# Response of the width rule for ⟨100⟩ compensation beams

## The question

A square accelerometer proof mass is to be cut from a (100) silicon wafer by etching through a thickness $H$ = 400 µm from one side. The mask edges of the mass run along ⟨110⟩. Each convex corner carries a compensation beam: a strip of mask of width $W$ that runs outward along the ⟨100⟩ diagonal and ends a distance $L$ from the corner.

I want the silicon under this strip to shield the corner until the floor reaches depth $H$, and to be gone at that same instant. I first derive the $W$ and $L$ that achieve this. Then I change one condition at a time, predict the sign and size of the response by reasoning, and calculate it.

## Model and conventions

I use the cube axes of the crystal, with $z$ pointing down from the mask plane, $x$ along the beam and $y$ across it. In these axes the wafer face is (001), which is equivalent to (100) by cubic symmetry. The origin is the mask corner of the mass. Near that corner the mask of the mass covers $x+|y|\le 0$, and the beam covers $|y|\le W/2$ out to $x=L$.

My premises are these.

1. The mask does not etch and stays in place when undercut. The opening around the beam is wide enough that no wall of the surrounding frame reaches it.
2. The surface consists of planar facets of the families {100}, {110}, {410} and {111}. Each facet moves along its normal at a rate that depends on its family and on the bath, and not on position. The {111} rate is zero.
3. Facets follow the Wulff–Jaccodine construction. At a concave edge an intermediate plane appears if it lags behind the edge formed by its neighbours, and at a convex edge it appears if it runs ahead. A straight mask edge launches a cavity by the concave rule.
4. The fronts that attack the free end of the beam are vertical.

I write the {100} rate as $R$, the {110} rate as $rR$ and the {410} rate as $kR$, with $r$ and $k$ constant during a run. I assume $R$ = 20 nm/s at a bath temperature of 353 K, with assumed ratios $r$ = 1.6 and $k$ = 1.5. Every result below that uses these values belongs to this model etchant.

In place of time I use the etch length

$$\ell(t)=\int_0^t R\,dt'.$$

The floor is a {100} plane, so its depth is $\ell$, and I stop the etch at $\ell=H$. At the assumed rate this takes 333 min.

## The baseline

### Side walls and the width rule

I take a stretch of beam that neither end has affected, and let $u=W/2-y$ be the distance inward from the mask edge at $y=W/2$. The planes that contain the beam direction have normals $(p,q)$ in the $(u,z)$ section. By premise 3 the cavity is the region behind all of them:

$$pu+qz\le\sqrt{p^2+q^2}\,\rho\,\ell. \tag{1}$$

Here $(p,q)$ is $(1,0)$, $(0,1)$, $(1,1)$, $(4,1)$ or $(1,4)$, and $\rho$ is $1$, $r$ or $k$ according to the family. Overhanging planes, with the sign of $q$ reversed, add no condition because $z\ge0$.

The first two planes give $u\le\ell$ and $z\le\ell$, a vertical wall and a flat floor. Their common corner $u=z=\ell$ satisfies the other three inequalities if

$$r\ge\sqrt2,\qquad k\ge\frac{5}{\sqrt{17}}. \tag{2}$$

The assumed ratios meet both conditions, so the wall is vertical from mask to floor. It belongs to the same family as the floor and recedes at the same rate. The opposite wall does likewise, which leaves a beam of width

$$w(\ell)=W-2\ell \tag{3}$$

at every height. Setting $w(H)=0$ gives the width rule

$$W=2H. \tag{4}$$

For this proof mass $W$ = 800 µm.

To describe a miss I define the margin $m$ as the value of $w$ at the end of the etch, continued to negative values. A positive $m$ is the width of a blade left standing. A negative $m$ means that the walls met early, and that the corner was bare for an etch length $|m|/2$.

### The free end and the length condition

The free end has a convex corner at $(L,W/2)$. A vertical plane with normal $(p,q,0)$ launched from it confines the silicon to

$$p(x-L)+q\left(y-\frac W2\right)\le-\sqrt{p^2+q^2}\,\rho\,\ell.$$

For $p>0$ this plane meets the side wall $y=W/2-\ell$ at $x=L-s_{pq}\ell$, where

$$s_{pq}=\frac{\sqrt{p^2+q^2}\,\rho-q}{p}. \tag{5}$$

The end face has $s_{10}=1$. The assumed ratios give $s_{11}$ = 1.26, $s_{41}$ = 1.30 and $s_{14}$ = 2.18. The intact side wall ends at the intersection that has travelled farthest, which I call the shoulder. Under conditions (2), and provided $\sqrt{17}\,k\ge\sqrt2\,r+3$, the $(1,4,0)$ plane leads, and the shoulder travels at $s$ times the floor rate, with

$$s=\sqrt{17}\,k-4. \tag{6}$$

At the other end, the stationary {111} walls confine the mass to $x+|y|\le z$. The side wall of the beam meets the {111} wall along $x=z+\ell-W/2$. This junction reaches farthest out at the floor, where $x=2\ell-W/2$. The length of intact wall along the floor is therefore

$$g(\ell)=L+\frac W2-(s+2)\,\ell. \tag{7}$$

Since $g$ decreases with $\ell$, the attack from the free end stays clear of the mass throughout the etch if $g(H)\ge0$. With $W=2H$ this becomes

$$L\ge L_{\min}=(1+s)H=\left(\sqrt{17}\,k-3\right)H. \tag{8}$$

The term $sH$ is the travel of the shoulder, and the term $H$ is the distance by which the foot of the finished corner projects beyond its top. The model gives $L_{\min}$ = 1274 µm. I draw the beam with $L$ = 1500 µm, which leaves a reserve of 226 µm.

The width rule thus rests on three things: equal rates for wall and floor, conditions (2), and condition (8).

## Change 1: a colder bath

I lower the temperature from 353 K to 343 K. I assume that all moving facets follow an Arrhenius law with the same activation energy $E_a$ = 0.6 eV, so that $r$ and $k$ are unchanged.

**Reasoning.** Equations (3) and (7) contain $\ell$ and no separate time. The shape therefore passes through the same sequence more slowly, and the required $W$ and $L$ do not move. The etch time grows, and to first order its logarithm rises by $E_a|\Delta T|/(k_BT^2)$ = 0.559, where $k_B$ is the Boltzmann constant.

**Calculation.** Between the old temperature $T_0$ and the new one $T_1$ the rate is multiplied by

$$f=\exp\left[-\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_0}\right)\right],$$

which is 0.563. The logarithm of the time rises by 0.575, and the etch takes 592 min.

If I stopped at the old time, the floor would lie at 225 µm and the beam would still be 350 µm wide. That is twice the remaining floor thickness, as $w=2(H-\ell)$ requires. This relation holds for any history $R(t)$, so a temperature drift during the run also leaves the rule intact if I stop on depth.

## Change 2: a different thickness or printed width

I change the wafer thickness by $\Delta H$ = ±10 µm and keep the mask.

**Reasoning.** A thicker wafer keeps the walls in the bath for longer. Each wall travels the extra depth, so the margin falls by twice the added thickness. A thinner wafer leaves a blade by the same argument.

**Calculation.** From Eq. (3), allowing also for a change $\Delta W$ of the printed width,

$$m=\Delta W-2\,\Delta H. \tag{9}$$

The thinner wafer ends with a blade 20 µm wide. On the thicker wafer the walls meet when 10 µm of floor remain, and the corner is bare for the last 8.33 min. A mask redrawn for the thicker wafer needs $W$ = 820 µm and $L_{\min}$ = 1306 µm, so the drawn length still suffices.

A beam printed wider by 2 µm on each side leaves a blade of 4 µm at the nominal thickness. By Eq. (9), an outward shift of each beam edge cancels an equal increase in thickness.

## Change 3: walls slower than the floor

I now relax premise 2 and let the side walls recede at $\eta R$, with an assumed $\eta$ = 0.98. All other facets keep their rates.

**Reasoning.** Slower walls consume less silicon, so the beam must be narrower, by the fraction $1-\eta$. The length should respond in the opposite direction. The leading facet meets the wall at an angle $\varphi$ with $\tan\varphi=1/4$, and recession of the wall trims that facet back. Each unit of recession lost lets the shoulder advance by $\cot\varphi=4$ further units. I expect $W$ to fall by $2(1-\eta)H$ and $L_{\min}$ to rise by twice that amount.

**Calculation.** The corner of the cavity is now at $u=\eta\ell$, $z=\ell$. It still satisfies the inclined-plane inequalities of Eq. (1), because $\eta<1$. The width is $w=W-2\eta\ell$, and intersecting the $(1,4,0)$ plane with $y=W/2-\eta\ell$ gives the new shoulder speed. The design conditions become

$$W=2\eta H,\qquad s_\eta=\sqrt{17}\,k-4\eta,\qquad L_{\min}=(1+s_\eta)H. \tag{10}$$

The required width falls to 784 µm, while the minimum length rises by 32 µm to 1306 µm. The unchanged mask leaves a blade 16 µm wide.

## Change 4: a rotated mask

I rotate the beam in the wafer plane by an angle $\delta$, with $|\delta|<\varphi$. Its sides are then no longer {100} planes. I take each side to be a fine staircase of vertical {100} and {410} facets, described by its mean plane. The result applies to a stretch where both staircases are undisturbed by the ends of the beam.

**Reasoning.** Every step of the staircase is a small shoulder, and it sweeps along the wall at $sR$. The summed step height per unit length of wall is $|\delta|$ to first order. The steps therefore add $s|\delta|\ell$ to the recession of each wall. The beam vanishes early for either sense of rotation, by about $sH|\delta|$ in depth, which is 15.3 µm per degree.

**Calculation.** For $\delta>0$ I take the mean normal of one side to be $(\sin\delta,\cos\delta,0)$. Each junction in the staircase, convex or concave, is the intersection of a $(0,1,0)$ and a $(1,4,0)$ plane. All junctions therefore move by the same vector $(-s,-1,0)\,\ell$, and the staircase translates rigidly. Projection on the mean normal gives a recession $(\cos\delta+s\sin\delta)\,\ell$.

I can check this by counting the silicon removed. Unit length of mean wall contains a length $\cos\delta-4\sin\delta$ of {100} facet and a length $\sqrt{17}\sin\delta$ of {410} facet. Weighting these with the relative rates $1$ and $k$ gives $\cos\delta+s\sin\delta$ again.

The opposite side follows by a half turn about $z$, and negative $\delta$ follows by reflection. The walls meet at

$$\ell_v=\frac{W}{2\left(\cos\delta+s\sin|\delta|\right)}. \tag{11}$$

For $W=2H$ the expansion of Eq. (11) begins $H-\ell_v\approx sH|\delta|$, as predicted. The last column below is the width that restores $\ell_v=H$.

| Rotation (degrees) | Estimated $H-\ell_v$ (µm) | Calculated $H-\ell_v$ (µm) | Restoring width (µm) |
|---|---|---|---|
| 0.1 | 1.53 | 1.52 | 803.0 |
| 0.5 | 7.63 | 7.47 | 815.2 |
| 1 | 15.3 | 14.6 | 830.4 |

## Change 5: faster attack at the free end

With the mask aligned again, I raise $k$ from 1.5 to an assumed 1.8, an increase of 20 %.

**Reasoning.** The {410} planes take no part in the side walls of an aligned beam, so the required width stays the same. At the free end, advancing the leading facet by one unit moves the shoulder by $1/\sin\varphi=\sqrt{17}$ units. The minimum length should rise by $\sqrt{17}\,H\,\Delta k$ = 495 µm. This exceeds my reserve, so I expect the drawn beam to be too short.

**Calculation.** Equation (8) gives $L_{\min}$ = 1769 µm, a rise of 38.8 %. The fractional rise exceeds that of $k$ by the factor $\sqrt{17}\,k/(\sqrt{17}\,k-3)$, which is 1.94 at the baseline.

For the drawn beam, Eq. (7) reaches zero at

$$\ell_c=\frac{L+W/2}{s+2}, \tag{12}$$

which is 350 µm. At that depth the {410} facet reaches the foot of the mass while the beam is still 99.1 µm wide. The length condition of the width rule has then been broken before the floor arrives.

Solving Eq. (8) for $k$ gives the largest ratio that the drawn beam tolerates:

$$k_{\max}=\frac{L/H+3}{\sqrt{17}}.$$

Its value is 1.64, or 9.1 % above the baseline. An increase of $k$ up to this value leaves the finished corner unchanged.

Which runs out first as the floor descends, the width $w$ of the beam or the length $g$ of its intact wall? I plot both for the drawn beam, with $W$ = 800 µm and $L$ = 1500 µm, at three values of $k$ that all give the same $w$. At $k$ = 1.5 a length of 226 µm remains when the width vanishes, at $k_{\max}$ the two reach zero together, and at $k$ = 1.8 the intact wall is used up early, at $\ell_c/H$ = 0.876.

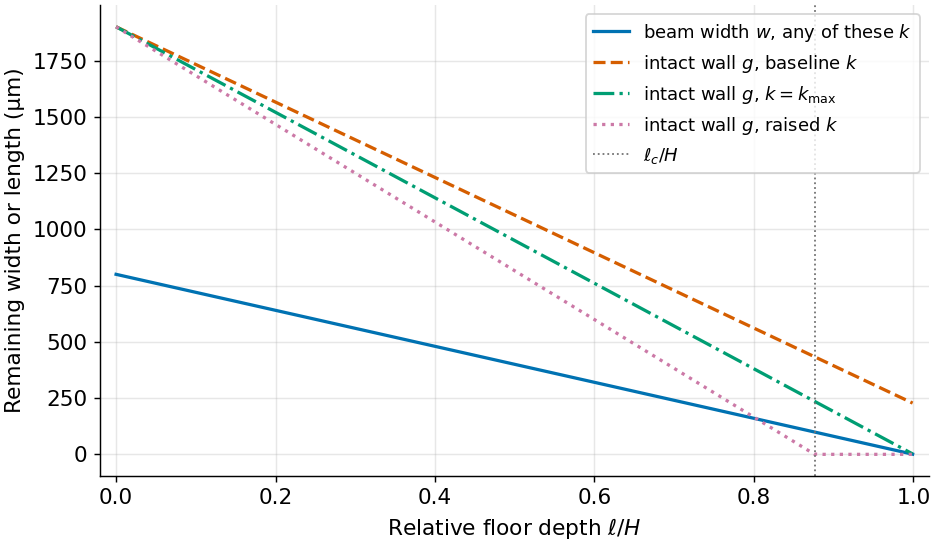

## Change 6: slower {110} planes

I return $k$ to its baseline and lower $r$ from 1.6 to an assumed 1.2.

**Reasoning.** Nothing happens to the side walls until $r$ passes $\sqrt2$, because the {110} plane does not touch the corner of the cavity before that. Below this threshold it lags behind the corner and leaves a sloping foot on each wall. The normal lag is $(\sqrt2-r)\ell$, and the vertical lag is $\sqrt2$ times as large. I expect the upper part of the beam to vanish on schedule and a ridge to remain on the floor, growing in height by $\sqrt2\,H$ per unit decrease of $r$.

**Calculation.** For $1/\sqrt2<r<\sqrt2$, Eq. (1) gives the cavity

$$u\le\ell,\qquad z\le\ell,\qquad u+z\le\sqrt2\,r\ell.$$

The {410} planes did not cut the square cavity, so they do not cut this smaller one. The wall is vertical from the mask down to $z=(\sqrt2\,r-1)\ell$, and the two vertical parts still meet at $\ell=W/2$. At that moment the two feet form a triangular ridge of height

$$h=\left(2-\sqrt2\,r\right)\frac W2 \tag{13}$$

and base $2h$. With $W=2H$ this is $h=\sqrt2\,(\sqrt2-r)H$, as predicted. The ridge is 121 µm high and 242 µm wide at the base.

No choice of width repairs this. A beam wider than $2H$ leaves a blade, a beam of width $2H$ leaves the ridge, and a narrower beam uncovers the top of the corner before the floor reaches $H$. The first of conditions (2) is therefore necessary for my design goal in this range of $r$.

## Change 7: etching from both faces

With the baseline etchant, I put aligned copies of the mask on both faces and etch until the two floors meet.

**Reasoning.** The depth in the rule is the distance travelled by one floor. That distance is halved, and the design contains no other length, so both mask dimensions should halve.

**Calculation.** Until the floors meet, each half of the wafer is a separate copy of the one-sided problem. The etch ends at $\ell=H/2$, and Eqs. (4) and (8) give $W=H$ and $L_{\min}=(1+s)H/2$. These are 400 µm and 637 µm. Keeping the one-sided width on both faces would leave a blade 400 µm wide at breakthrough.

## Small changes together

For the one-sided etch I can combine Changes 2, 3 and 4. With slower {100} walls the staircase translates by $(-s_\eta,-\eta,0)\,\ell$. On a stretch with vertical walls that neither end has disturbed, the margin is then

$$m=W-2H\left(\eta\cos\delta+s_\eta\sin|\delta|\right).$$

To first order about the baseline $W=2H$, $\eta=1$, $\delta=0$, this is

$$m\approx\Delta W-2\,\Delta H-2H\,\Delta\eta-2sH\,|\delta|. \tag{14}$$

The overall rate does not appear, and $k$ enters through the rotation term alone. Width, thickness and wall rate enter with signs that reverse with the error, whereas a rotation lowers the margin in either sense.

By Eq. (14), an extra 10 µm of thickness is cancelled by a beam 20 µm wider, or by walls 2.5 % slower than the floor. In the model etchant the same loss of margin is produced by a mask rotation of 0.66 degrees.